# Leaching kinetics into a finite immersion-water layer

## Statement

An exposed photoresist film carries an extractable surface reservoir of $N_0$ ions per unit area. Water of fixed height $H$, initially free of these ions, is placed on the film at time $t=0$. The reservoir releases ions with the first-order rate constant $k_1$, and ions return from the water to the film with the velocity $k_2$. If the concentration in the water is uniform over its height, the amount leached per unit area is

$$
M(t)=\frac{k_1N_0}{b}\left(1-e^{-bt}\right),\qquad b=k_1+\frac{k_2}{H}.
$$

The initial leaching rate is

$$
\left.\frac{dM}{dt}\right|_{t=0}=k_1N_0 ,
$$

and it does not depend on $H$. The later course does depend on $H$ when $k_2>0$: at every fixed $t>0$ a higher water layer holds more leached ions per unit area, at a lower concentration.

If the ions spread through the water by diffusion with coefficient $D$, in place of the uniform-concentration premise, the plateau is unchanged and the mean approach time to it becomes

$$
\tau_D=\frac1b\left(1+\frac{k_2H}{3D}\right).
$$

The number $k_2H/(3D)$ is therefore the relative lengthening of the mean approach time caused by diffusion across the layer.

## Symbols and premises

$N(t)$ is the number of extractable ions per unit area still in the film, and $M(t)$ is the number per unit area in the water. Both refer to the same area of film. The concentration in the uniform layer is $C=M/H$, a number per volume. The constant $k_1$ has the dimension of an inverse time and $k_2$ that of a length per time, so $k_1N$ and $k_2C$ are both numbers per area and time. The constants satisfy $N_0,k_1,H>0$ and $k_2\ge 0$.

The derivation uses these premises:

1. Exposure has ended before $t=0$. No further extractable ions are formed, and none are supplied from deeper in the film.
2. The water is neither replaced nor evaporated, and $H$ is constant. Ions are neither created nor destroyed in it.
3. Release is proportional to $N$, and return is proportional to the concentration at the film surface. The constants $k_1$ and $k_2$ do not depend on time, on concentration or on $H$.
4. Returned ions rejoin the extractable reservoir and can be released again.
5. The concentration is uniform over the height of the water. This premise is replaced by diffusion in the section on mixing.
6. At the start $N(0)=N_0$ and $M(0)=0$.

For perfluorobutanesulfonate the counted ions are the anions. Cations accompany them so that the transfer carries no net charge, and the rate law is written in terms of the anion concentration.

## Proof of the leaching law

**Balance of the two stores.** Release moves $k_1N$ ions per area and time into the water, and return moves $k_2C=k_2M/H$ back. Hence

$$
\frac{dN}{dt}=-k_1N+\frac{k_2}{H}M,\qquad
\frac{dM}{dt}=k_1N-\frac{k_2}{H}M .
$$

The sum of the two equations is $d(N+M)/dt=0$. With the initial values this gives

$$
N(t)=N_0-M(t).
$$

**Reduction to one equation.** Insertion into the equation for $M$ gives

$$
\frac{dM}{dt}=k_1(N_0-M)-\frac{k_2}{H}M=k_1N_0-bM,
\qquad b=k_1+\frac{k_2}{H}.
$$

The loss of reservoir and the return from the water both reduce the net rate in proportion to $M$, which is why their coefficients add.

**Integration.** Multiplication by $e^{bt}$ turns the left side into a total derivative:

$$
\frac{d}{dt}\left(e^{bt}M\right)=e^{bt}\left(\frac{dM}{dt}+bM\right)=k_1N_0e^{bt}.
$$

Integration from $0$ to $t$ with $M(0)=0$ gives

$$
e^{bt}M(t)=\frac{k_1N_0}{b}\left(e^{bt}-1\right).
$$

Division by $e^{bt}$ yields the stated law.

**Initial rate.** Differentiation of the law gives

$$
\frac{dM}{dt}=k_1N_0e^{-bt}.
$$

At $t=0$ the exponential equals one, and the rate is $k_1N_0$. The height enters through $b$, whose effect vanishes at $t=0$ because the water then contains no ions that could return. A second differentiation gives the initial curvature $-k_1N_0b$, which contains $H$ when $k_2>0$. $\square$

## Consequences

### Plateau and remaining reservoir

Since $b>0$, the exponential vanishes at long times, and

$$
M_\infty=\frac{k_1N_0}{b}=N_0\frac{H}{H+k_2/k_1},\qquad
N_\infty=N_0-M_\infty .
$$

The length $k_2/k_1$ is the water height at which half of the reservoir is leached at the plateau. For $k_2=0$ the plateau is $N_0$.

The mean approach time is defined as the time integral of the relative deficit:

$$
\tau=\int_0^\infty\left(1-\frac{M(t)}{M_\infty}\right)dt
=\int_0^\infty e^{-bt}\,dt=\frac1b .
$$

### Bounds on the linear estimate

For $s\ge0$ the inequalities $1-bs\le e^{-bs}\le1$ hold. Multiplication by $k_1N_0$ and integration over $s$ from $0$ to $t$ give

$$
k_1N_0t\left(1-\frac{bt}{2}\right)\le M(t)\le k_1N_0t .
$$

An initial rate estimated as $M(t)/t$ is thus never above $k_1N_0$, and it is too low by at most the fraction $bt/2$.

### Dependence on water height

Let $z=bt$. From $db/dH=-k_2/H^2$ and the chain rule,

$$
\frac{\partial M}{\partial H}
=\frac{k_1k_2N_0}{H^2b^2}\left[1-(1+z)e^{-z}\right].
$$

For $z>0$ the inequality $e^z>1+z$ makes the bracket positive. At fixed $t>0$ and $k_2>0$, the leached amount therefore rises with $H$.

For the concentration $C=M/H$ the quotient rule gives

$$
\frac{\partial C}{\partial H}
=\frac{k_1N_0}{bH^2}
\left\{\frac{k_2}{bH}\left[1-(1+z)e^{-z}\right]-\left[1-e^{-z}\right]\right\}.
$$

Here $k_2/(bH)<1$, because $b=k_1+k_2/H$ with $k_1>0$. The first square bracket is smaller than the second by $ze^{-z}$. The expression in braces is therefore negative, and the concentration falls with $H$.

### Limits of thick and thin layers

As $H\to\infty$, $b\to k_1$ and

$$
M(t)\to N_0\left(1-e^{-k_1t}\right),
$$

which is release without return. As $H\to0$ at fixed $t>0$ and $k_2>0$, the bound $M(t)\le M_\infty$ and the vanishing plateau give $M(t)\to0$. Yet the initial rate is $k_1N_0$ for every $H>0$. The two statements agree because the duration $1/b$ of the initial rise also tends to zero.

### Rate constants from two heights

Suppose that the relaxation rates $b_1$ and $b_2$ are known for two different heights $H_1$ and $H_2$, with the same $k_1$ and $k_2$. The relation $bH=k_1H+k_2$ is linear in $H$, so

$$
k_1=\frac{b_1H_1-b_2H_2}{H_1-H_2},\qquad
k_2=(b_1-k_1)H_1 .
$$

The initial rate then gives $N_0$ after division by $k_1$.

## Mixing by diffusion

### Equations and plateau

Premise 5 is now replaced by diffusion, with all other premises kept. Let $x$ run from the film surface at $x=0$ to the top of the water at $x=H$, and let $c(x,t)$ be the concentration. With constant $D>0$,

$$
\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2},\qquad
-D\left.\frac{\partial c}{\partial x}\right|_{0}=k_1N-k_2c(0,t),\qquad
\left.\frac{\partial c}{\partial x}\right|_{H}=0 .
$$

The film loses what enters the water, so $dN/dt=-k_1N+k_2c(0,t)$. A steady profile has no gradient, because its flux is the same at all $x$ and vanishes at $H$. It obeys $k_1N_\infty=k_2c_\infty$ and $N_\infty+Hc_\infty=N_0$. These conditions give the former plateau, $M_\infty=Hc_\infty$.

For $k_2=0$ the release obeys $dN/dt=-k_1N$ whatever the profile is, and the mean time is $1/k_1$, as stated. The remaining steps take $k_2>0$.

### Decay to the plateau

Define the deviations $n=N-N_\infty$ and $v=c-c_\infty$, the surface value $v_0=v(0,t)$ and the flux into the water $J=k_1n-k_2v_0$. Conservation and the film balance read

$$
n+\int_0^Hv\,dx=0,\qquad \frac{dn}{dt}=-J .
$$

Let

$$
E=\frac12\left(k_1n^2+k_2\int_0^Hv^2dx\right),\qquad
G=\int_0^H\left(\frac{\partial v}{\partial x}\right)^2dx .
$$

Integration by parts with the boundary conditions gives

$$
\frac{dE}{dt}=-k_1nJ+k_2v_0J-k_2DG=-J^2-k_2DG .
$$

Write $v=v_0+r$. The Cauchy–Schwarz inequality gives $|r|\le\sqrt{HG}$. Conservation gives $n=-Hv_0-\int_0^Hr\,dx$, and hence

$$
J=-(k_1H+k_2)v_0-k_1\int_0^Hr\,dx .
$$

This relation bounds $|v_0|$ by a constant multiple of $|J|+\sqrt G$. The same then holds for $|n|$ and for $|v|$ at every $x$. There is consequently a constant $K>0$ with $E\le K(J^2+k_2DG)$, so $dE/dt\le-E/K$. Thus $E$ decays at least exponentially, and the integral

$$
\bar n=\int_0^\infty n\,dt
$$

converges. The film balance $k_2v_0=dn/dt+k_1n$ then shows that $V=\int_0^\infty v_0\,dt$ converges too.

### Mean approach time

**First relation.** The time integral of $dn/dt=-J$ runs from $n(0)=N_0-N_\infty=M_\infty$ to zero. It gives

$$
k_1\bar n-k_2V=M_\infty .
$$

**Second relation.** Multiply the diffusion equation for $v$ by $(H-x)^2/2$ and integrate by parts twice over $x$. The terms at $x=H$ vanish, and conservation replaces $\int_0^Hv\,dx$ by $-n$:

$$
\frac{d}{dt}\int_0^H\frac{(H-x)^2}{2}v\,dx
=\frac{H^2}{2}J-DHv_0-Dn .
$$

At $t=0$ the deviation is $v=-c_\infty$, and the integral on the left equals $-c_\infty H^3/6=-M_\infty H^2/6$. At long times it vanishes. Integration over time therefore gives

$$
\frac{M_\infty H^2}{6}=\frac{M_\infty H^2}{2}-DHV-D\bar n,
\qquad\text{so}\qquad
V=\frac{M_\infty H}{3D}-\frac{\bar n}{H}.
$$

**Combination.** Insertion of $V$ into the first relation yields

$$
\left(k_1+\frac{k_2}{H}\right)\bar n
=M_\infty\left(1+\frac{k_2H}{3D}\right).
$$

Conservation makes the deficit $M_\infty-M$ equal to $n$. The mean approach time is therefore $\tau_D=\bar n/M_\infty$, which is the stated result. $\square$

## Numerical illustration: perfluorobutanesulfonate after exposure

A model resist has been exposed at 193 nm, and water is placed on it after the exposure. The extractable reservoir of perfluorobutanesulfonate is assumed to be $N_0=$ 2 × 10¹³ cm⁻². The assumed rate constants are $k_1=$ 0.005 s⁻¹ and $k_2=$ 0.3 µm/s, and the assumed diffusion coefficient is $D=$ 10⁻⁹ m²/s. Two water heights, 100 µm and 200 µm, are compared after a contact time of 60 s.

For the lower layer the relaxation rate is

$$
b_1=k_1+\frac{k_2}{H_1},
$$

which evaluates to 0.00800 s⁻¹. The exponent $b_1t$ is 0.480, and the leaching law gives $M=$ 4.77 × 10¹² cm⁻². The same steps for the higher layer complete the table. Its amounts and concentrations follow from the uniform-concentration law, and its last row from the diffusion result.

| Quantity | Lower layer | Higher layer |
|---|---:|---:|
| Height $H$ (µm) | 100 | 200 |
| Initial rate $k_1N_0$ (cm⁻² s⁻¹) | 1.00 × 10¹¹ | 1.00 × 10¹¹ |
| Relaxation rate $b$ (s⁻¹) | 0.00800 | 0.00650 |
| Leached amount $M$ (cm⁻²) | 4.77 × 10¹² | 4.97 × 10¹² |
| Leached fraction $M/N_0$ | 0.238 | 0.248 |
| Concentration $M/H$ (cm⁻³) | 4.77 × 10¹⁴ | 2.48 × 10¹⁴ |
| Plateau fraction $M_\infty/N_0$ | 0.625 | 0.769 |
| Mean time $1/b$ (s) | 125 | 154 |
| Diffusive lengthening $k_2H/(3D)$ | 0.0100 | 0.0200 |

The initial rates are equal, while the higher layer has taken up more ions at a lower concentration. Continuing the initial rate for the full contact time would give 6.00 × 10¹² cm⁻² in both layers, which lies above both leached amounts. With diffusion included, the mean approach time of the lower layer is 126 s and that of the higher layer is 157 s. These values belong to the model with the assumed parameters.

Integration of the rate equation for $M$ gives the leached fraction $M/N_0$, plotted against time for water heights of 100 µm and 200 µm at fixed $k_1=$ 0.005 s⁻¹ and $k_2=$ 0.3 µm/s, with uniform concentration in the water. The two curves leave the origin with the same slope and are still close together at 60 s. They then separate towards plateaus of 0.625 and 0.769, the higher one belonging to the higher layer.

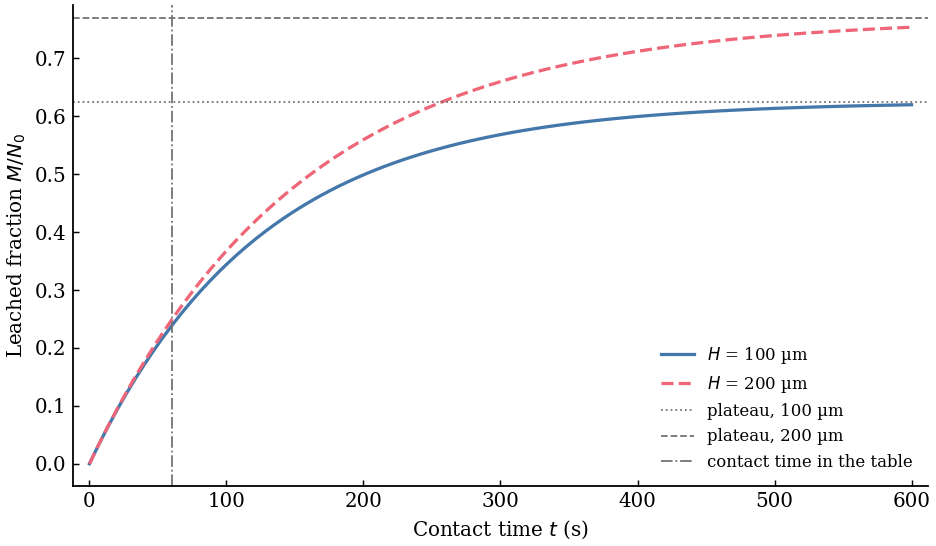

